SOLUTION KEY: KIRKENDALL MARKERS IN A GROWING Ag₃Sn LAYER

PROBLEM

Pure solid silver (A) and pure solid tin (B) touch at a plane that carries inert markers. No compound is present at t = 0. A layer of the line compound Ag₃Sn then grows between them at 420 K. The markers stay inside the layer and divide it into a part of thickness x_A on the silver side and a part of thickness x_B on the tin side.

(a) Describe the layer by three planes and find the chemical potentials at the marker plane.
(b) Find the two atomic fluxes.
(c) Find x_A, x_B and their ratio as functions of time.
(d) Evaluate the model after 3.6 × 10⁵ s.
(e) Derive the marker ratio without the three-plane description, and compare.
(f) In a made-up reading, x_A = 4000 nm and x_B = 5000 nm. Find the ratio of the tracer diffusivities.

PREMISES AND CONVENTIONS

The z axis points from silver to tin. N_A = 3/4 and N_B = 1/4 are the mole fractions in the compound, and V is its volume per mole of atoms. N_A, N_B and V are constant. The metals dissolve none of each other, and the cross-section is constant.

D_A* and D_B* are the tracer diffusivities of silver and tin in the compound; the star belongs to the symbol. Fluxes are measured relative to the compound lattice, to which the markers are fixed. The flux j_A is counted positive toward tin, and j_B positive toward silver. Each flux is driven by the gradient of its own chemical potential, with cross terms (the vacancy wind) set to zero:

j_A = −(N_A D_A*/(V R T)) ∂μ_A/∂z
j_B = +(N_B D_B*/(V R T)) ∂μ_B/∂z

Both interfaces are in local equilibrium. Forming one mole of atoms of compound from the pure metals releases the Gibbs energy g > 0.

In parts (a) to (d) the diffusivities are uniform, and lattice sites are created or removed at the two interfaces, not inside the layer.

The numerical model uses these assumed parameters:
g = 5000 J/mol
D_A* = 2 × 10⁻¹⁷ m²/s
D_B* = 10⁻¹⁷ m²/s
The thicknesses computed from them belong to this model and are not measured properties of Ag₃Sn.

SOLUTION

(a) Three planes, one unknown

Plane 1 is the Ag/Ag₃Sn interface, plane M holds the markers, and plane 2 is the Ag₃Sn/Sn interface. Between them lie two slabs of thickness x_A and x_B, with total ℓ = x_A + x_B.

Measure the chemical potentials downward from the pure metals:

u = μ_A° − μ_A,  w = μ_B° − μ_B

The Gibbs energy per mole of atoms of the compound is N_A μ_A + N_B μ_B, and it lies g below the value for the unmixed metals. Therefore, at every plane,

N_A u + N_B w = g.  (1)

Equilibrium with pure silver at plane 1 gives u = 0, so w = g/N_B. Equilibrium with pure tin at plane 2 gives w = 0, so u = g/N_A. The remaining unknown is u_M, because (1) then fixes w_M.

The compound has a fixed composition and no sites are created at M, so silver cannot accumulate there. The silver fluxes in the two slabs are equal:

u_M/x_A = (g/N_A − u_M)/x_B

This gives

u_M = (g/N_A) x_A/ℓ,  and by (1)  w_M = (g/N_B) x_B/ℓ.  (2)

The tin fluxes must also match:

w_M/x_B = (g/N_B − w_M)/x_A

The value of w_M in (2) satisfies this condition, so a single marker-plane state conserves both species.

(b) Fluxes

Insert (2) into the flux laws. For silver, the gradient in the first slab is u_M/x_A = g/(N_A ℓ). For tin, the gradient in the second slab is w_M/x_B = g/(N_B ℓ). The mole fractions cancel:

j_A = D_A* g/(V R T ℓ)
j_B = D_B* g/(V R T ℓ)  (3)

Hence j_B/j_A = D_B*/D_A*.

(c) Growth on each side of the markers

The silver side of the layer contains N_B x_A/V moles of tin per unit area. All of this tin has crossed plane M, since the silver side held none at the start. In the same way, the N_A x_B/V moles of silver on the tin side have all crossed M in the other direction. Therefore

dx_A/dt = V j_B/N_B
dx_B/dt = V j_A/N_A  (4)

Silver that leaves the silver side through M does not thin the compound there, because the silver metal replaces it. The metal supplies j_A + (N_A/N_B) j_B in total, which by (4) equals (N_A/V) dℓ/dt, the rate at which silver is stored in the whole layer.

Insert (3) into (4) and add:

dℓ/dt = k/ℓ,  k = (g/(R T)) (D_A*/N_A + D_B*/N_B)

With ℓ = 0 at t = 0, the solution is

ℓ = √(2 k t).  (5)

The two rates in (4) have a constant ratio and both thicknesses start at zero, so each side keeps a constant share of ℓ:

x_A = ℓ (D_B*/N_B)/(D_A*/N_A + D_B*/N_B)
x_B = ℓ (D_A*/N_A)/(D_A*/N_A + D_B*/N_B)  (6)

Division gives the marker ratio:

x_A/x_B = N_A D_B*/(N_B D_A*)  (7)

For Ag₃Sn this reads x_A/x_B = 3 D_Sn*/D_Ag*. The energy g, the temperature and the time enter the total thickness (5). At given diffusivities they do not enter the ratio (7).

(d) Numbers

The growth constant is k = 9.55 × 10⁻¹⁷ m²/s. After 3.6 × 10⁵ s the model gives:

Total thickness ℓ: 8.29 µm
Silver side x_A: 4.97 µm
Tin side x_B: 3.32 µm
Ratio x_A/x_B: 1.50

The right side of (7), evaluated directly from the assumed diffusivities, is 1.50.

The potentials at the three planes are:

Plane 1: u = 0, w = 20000 J/mol
Plane M: u = 4000 J/mol, w = 8000 J/mol
Plane 2: u = 6667 J/mol, w = 0

These values do not change during growth, because u_M and w_M depend on x_A/ℓ and x_B/ℓ, which are constant.

In this model silver has the larger tracer diffusivity, yet the silver side is thicker. Counting atoms shows why. The flux ratio is j_A/j_B = 2, so six silver atoms cross M toward tin while three tin atoms cross toward silver. Each arriving tin atom combines with three silver atoms, which makes three formula units on the silver side. The six arriving silver atoms combine with two tin atoms, which makes two formula units on the tin side. The thicknesses are in the proportion 3 : 2.

The two curves cross at D_B*/D_A* = 1/3, where the markers lie in the middle of the layer. Plotted are the shares x_A/ℓ and x_B/ℓ from (6) against D_B*/D_A*, with N_A = 3/4 and N_B = 1/4 held fixed. Between the crossing and D_B*/D_A* = 1 silver has the larger tracer diffusivity and also the thicker side, and the model, with D_B*/D_A* = 0.50, lies in this range.

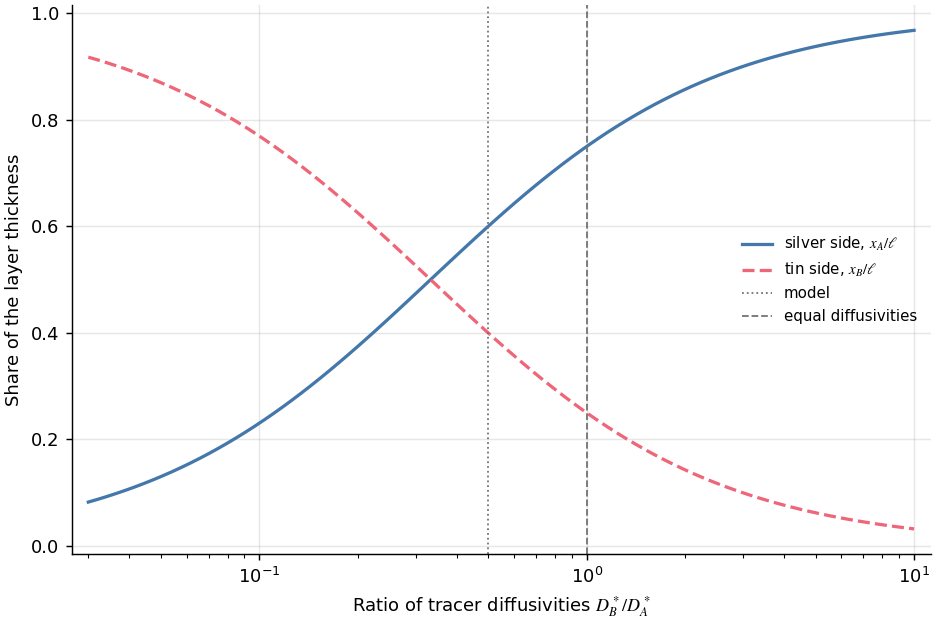

(e) General statement and comparison

Now let the diffusivities vary through the layer, and allow lattice sites to be created or removed inside it. Keep the other premises, and let the ratio D_B*/D_A* at the marker plane be constant in time.

At constant temperature and pressure, the Gibbs–Duhem relation in the compound is

N_A ∂μ_A/∂z + N_B ∂μ_B/∂z = 0.

Divide the two flux laws at plane M and use this relation:

j_B/j_A = −(N_B D_B* ∂μ_B/∂z)/(N_A D_A* ∂μ_A/∂z) = D_B*/D_A*

The inventory (4) counts atoms that cross M relative to the lattice, so it holds with the fluxes taken at M. Hence

dx_A/dx_B = N_A j_B/(N_B j_A) = N_A D_B*/(N_B D_A*),

with the diffusivities taken at the marker plane. Integration from x_A = x_B = 0 gives (7) again. The three-plane model therefore has the same marker ratio as the general layer, and its uniform diffusivities are the simplest case.

The total thickness does depend on the profile. As an example, multiply both diffusivities by the assumed factor f(s) = 1 + s, where s = z/ℓ is measured from plane 1, and again place all site creation at the interfaces. Each flux is then uniform in z. Integrating the silver flux law across the layer gives

j_A = D_A* g/(V R T ℓ H),  H = ∫₀¹ ds/(1 + s) = ln 2,

and j_B follows with D_B* in place of D_A*. Here D_A* and D_B* are the values at s = 0. Both growth rates are divided by the same H, so k becomes k/H and ℓ becomes √(2 k t/H).

Comparison after 3.6 × 10⁵ s:

Uniform diffusivities: ℓ = 8.29 µm, x_A/x_B = 1.50
Factor 1 + s: ℓ = 9.96 µm, x_A/x_B = 1.50

The layer with the factor 1 + s is thicker, and its markers divide it in the same proportion.

(f) Diffusivities from a marker reading

Solve (7) for the diffusivity ratio:

D_B*/D_A* = N_B x_A/(N_A x_B)

The made-up reading gives D_Sn*/D_Ag* = 0.267. The factor N_B/N_A = 1/3 must be kept: the bare thickness ratio x_A/x_B = 0.800 is three times the diffusivity ratio. The reading fixes this ratio but neither diffusivity separately. For that, (5) is needed as well, with known ℓ, t, T and g.

FINAL RESULT

(thickness on the A side)/(thickness on the B side) = N_A D_B*/(N_B D_A*)

It holds for a line compound of constant molar volume that grows from zero thickness between pure A and pure B, with markers fixed to the lattice, no vacancy-wind terms, and a ratio of tracer diffusivities at the marker plane that is constant in time.